# Shadow length and sealing height: two seeds and one gap

A seed of height $h$ in a beam at angle $a$ from the substrate normal casts a shadow of length $h\tan a$ on open floor. Between equal seeds separated by a clear gap $g$ along the beam, the floor goes dark when $h$ reaches

$$h^*=\frac{g}{\tan a}.$$

From then on the beam strikes the top $h^*$ of one wall per seed, the wall that faces the source. I derive this from two seeds and one gap, put in numbers for silicon evaporated at 85° onto seeds of 300 nm pitch, and then compare the small model with a full array.

## The model

I work in the plane of incidence. The coordinate $x$ runs along the horizontal direction of travel of the beam, and $z$ points up from the floor. Both seeds are rectangular ridges of height $h$ and width $w$, long in the direction perpendicular to this plane:

- the upstream seed fills $-w\le x\le 0$,
- the downstream seed fills $g\le x\le g+w$,
- the floor of the gap is $0<x<g$ at $z=0$.

The pitch is $p=g+w$. The atoms travel along $(\sin a,\,-\cos a)$ with $0<a<\pi/2$.

My premises are a parallel beam, straight flight without collisions, and atoms that stay where they land. The profile is the rectangular one at a single instant. Under these premises no property of silicon enters the geometry, so the lengths below belong to the model array.

## One ray decides

I take a point $(x,z)$ in the gap or on the wall at $x=g$, with $0\le z\le h$, and trace the beam backwards from it. On the way to $x=0$ the line climbs by $x\cot a$, so it arrives there at height $z+x\cot a$.

- If this height exceeds $h$, the line passes over the upstream seed. It keeps climbing further back, so it stays clear, and the point is lit.
- If this height is below $h$, the line runs into the upstream seed, and the point is dark.

The lit region is therefore

$$z+x\cot a>h .$$

Its boundary is the ray that grazes the top edge $(0,h)$, namely $z=h-x\cot a$. Everything else follows from where this ray ends.

**Floor.** With $z=0$ the condition becomes $x>h\tan a$. The shadow length is $h\tan a$, and the lit length of floor is

$$F=\max(0,\;g-h\tan a).$$

**Wall facing the source.** With $x=g$ the condition becomes $z>h-g\cot a$. The lit height of this wall is

$$W=\min(h,\;g\cot a).$$

**Wall facing away.** The wall at $x=0$ has outward normal $+x$, and the atoms also move towards $+x$. They cannot arrive on it from outside, so it receives nothing.

The floor length $F$ vanishes when $h\tan a\ge g$, which is $h\ge h^*$. At equality the grazing ray ends in the corner between floor and wall. Above it the ray ends on the wall at height $h-h^*$, which leaves the top $h^*$ lit and the part below dark.

## Counting the atoms

The lengths $F$ and $W$ have to account for all the atoms that enter the gap. Let $J$ be the flux through a plane perpendicular to the beam. The floor then receives $J\cos a$ per unit area, and the lit wall receives $J\sin a$. Per unit length of ridge I find two cases.

For $h<h^*$:

$$J\cos a\,(g-h\tan a)+J\sin a\,h=J\,g\cos a .$$

For $h\ge h^*$:

$$0+J\sin a\;g\cot a=J\,g\cos a .$$

Both sums equal the flux through the opening of the gap, so no atoms are lost or counted twice. Dividing the wall term by the total gives the share of the gap flux that lands on the wall:

$$S=\min\!\left(1,\;\frac{h}{h^*}\right).$$

The share grows linearly with seed height and reaches 1 at sealing. This gives a second meaning to $h^*$: it is the height at which the wall has taken over the whole supply of the gap.

The top of a seed receives $J\,w\cos a$. In a sealed cell of one gap and one top, the wall therefore collects the fraction $g/p$ of the atoms and the top collects $w/p$. The angle has dropped out of these fractions. It remains in the flux per area, which on the lit wall strip is $\tan a$ times that on the top.

## Numbers for the seed array

The pitch leaves the seed width open. I take an assumed width of 100 nm, so the clear gap is 200 nm. At 85° the sealing height is

$$h^*=\frac{p-w}{\tan a},$$

which comes to 17.5 nm.

To see both sides of the threshold I add two assumed seed heights, 10 nm and 40 nm. The column "shadow" gives $h\tan a$ as it would fall on open floor.

| $h$ (nm) | shadow (nm) | lit floor $F$ (nm) | lit wall $W$ (nm) | dark wall (nm) | wall share $S$ |
|---|---|---|---|---|---|
| 10 | 114 | 85.7 | 10 | 0 | 0.572 |
| 17.5 | 200 | 0 | 17.5 | 0 | 1 |
| 40 | 457 | 0 | 17.5 | 22.5 | 1 |

The first row is an open gap, the second is the threshold, and the third is a sealed gap. Going from the second row to the third, the added seed height appears entirely as dark wall. The lit strip keeps its height because $g$ and $a$ have not changed.

The lit part of the wall grows with the seed until $h^*$ and then stays at 17.5 nm, while the dark part starts from zero there and takes up all further height. Both parts of the source-facing wall are plotted against the seed height $h$, with the clear gap held at 200 nm and the beam at 85°.

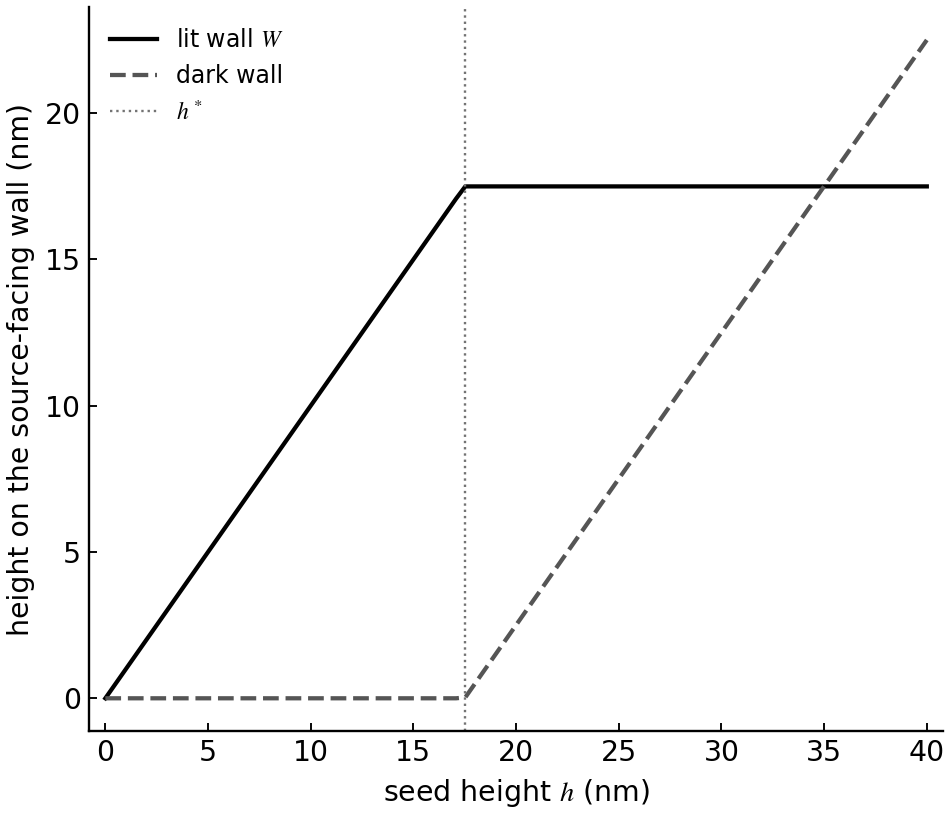

In the sealed cell the walls collect a fraction 0.667 of the atoms and the tops collect 0.333. Per unit area, the lit strip receives 11.4 times the flux on the tops.

One bound does not need the assumed width. Since $g<p$ for any seed of finite width, $h^*<p/\tan a$, which is 26.2 nm here. Equal rectangular seeds of at least this height seal their gaps on this pitch whatever their width.

## From two seeds to the array

I now place more seeds upstream, all of height $h$ and at pitch $p$. Seen from the wall at $x=g$, their downstream top edges lie at distances

$$d_k=g+kp,\qquad k=0,1,2,\dots$$

The ray grazing edge $k$, extended as a straight line, meets the plane of the wall at height

$$z_k=h-d_k\cot a .$$

This height falls as $k$ rises, so the nearest seed sets the shadow boundary. For the 40 nm seeds the nearest edge gives 22.5 nm. The next edge gives −3.74 nm, which lies below the floor. The same ordering holds for every point of the floor, because each further edge is again more distant by $p$.

The two-seed result therefore carries over to every gap of an array of equal seeds. The first seed of the array is the one exception on the wall side: nothing stands upstream of it, so its source-facing wall is lit over the full height $h$.

With unequal heights $h_k$ the same tracing gives the general rule. The shadow boundary on the wall lies at

$$z_s=\max_k\,(h_k-d_k\cot a),$$

and the floor of the gap is sealed when $z_s\ge 0$. Equal heights reduce the maximum to its $k=0$ term, and $z_s\ge0$ becomes $h\ge h^*$.

For two seeds the general rule also separates the two roles. The upstream height $h_0$ decides whether the floor is sealed. Once it is, a downstream seed of height $h_d$ has the lit wall height

$$W=\min\bigl(h_d,\;\max(0,\;h_d-h_0+h^*)\bigr).$$

A downstream seed that is shorter than its upstream neighbour by $h^*$ has a completely dark wall. In the model array a deficit of 17.5 nm is enough.

## What "gap in the beam direction" means

So far the ridges stood square to the plane of incidence. I now turn the beam about the substrate normal by an azimuth $\varphi$, with $|\varphi|<\pi/2$, and let $g$ keep its meaning as the perpendicular distance between the walls. The direction of travel becomes

$$(\sin a\cos\varphi,\;\sin a\sin\varphi,\;-\cos a).$$

To cross the gap, an atom needs the path length $g/(\sin a\cos\varphi)$. On this path it drops by

$$h^*_\varphi=\frac{g}{\cos\varphi\,\tan a}.$$

This is the original result with $g$ replaced by $g/\cos\varphi$, the clear distance measured along the horizontal direction of the beam. For an assumed azimuth of 30° the sealing height rises from 17.5 nm to 20.2 nm.

## A beam with angular width

The sharp threshold came from the parallel beam. I return to $\varphi=0$ and replace that beam by a fan in the plane of incidence. Its angles $\theta$ fill the interval from $a-\delta$ to $a+\delta$ uniformly, with $0<\delta<a$ and $a+\delta<\pi/2$. Each slice $d\theta$ carries the flux $J\,d\theta/(2\delta)$ through a plane perpendicular to its own direction.

The steepest rays, at $\theta=a-\delta$, reach furthest into the gap. Sealing against the whole fan therefore needs

$$h\ge\frac{g}{\tan(a-\delta)}=h^*+\frac{g\sin\delta}{\sin a\,\sin(a-\delta)} .$$

I can also compute what leaks to the floor if the seeds have the height $h^*$ of the central ray. The slices with $\theta\ge a$ contribute nothing. The others give

$$\frac{J}{2\delta}\int_{a-\delta}^{a}(g\cos\theta-h^*\sin\theta)\,d\theta=\frac{J g\,(1-\cos\delta)}{2\delta\,\sin a}.$$

The total flux into the gap is

$$\frac{J g}{2\delta}\int_{a-\delta}^{a+\delta}\cos\theta\,d\theta=\frac{J g\cos a\,\sin\delta}{\delta}.$$

With $(1-\cos\delta)/\sin\delta=\tan(\delta/2)$, the leaking fraction is

$$f=\frac{\tan(\delta/2)}{\sin 2a}.$$

It vanishes as $\delta\to0$, which restores the sharp threshold. For an assumed half-width $\delta$ of 1°, the fraction $f$ is 0.0503 at $h=h^*$. Closing the gap to the whole fan takes seeds of 21.0 nm instead of 17.5 nm.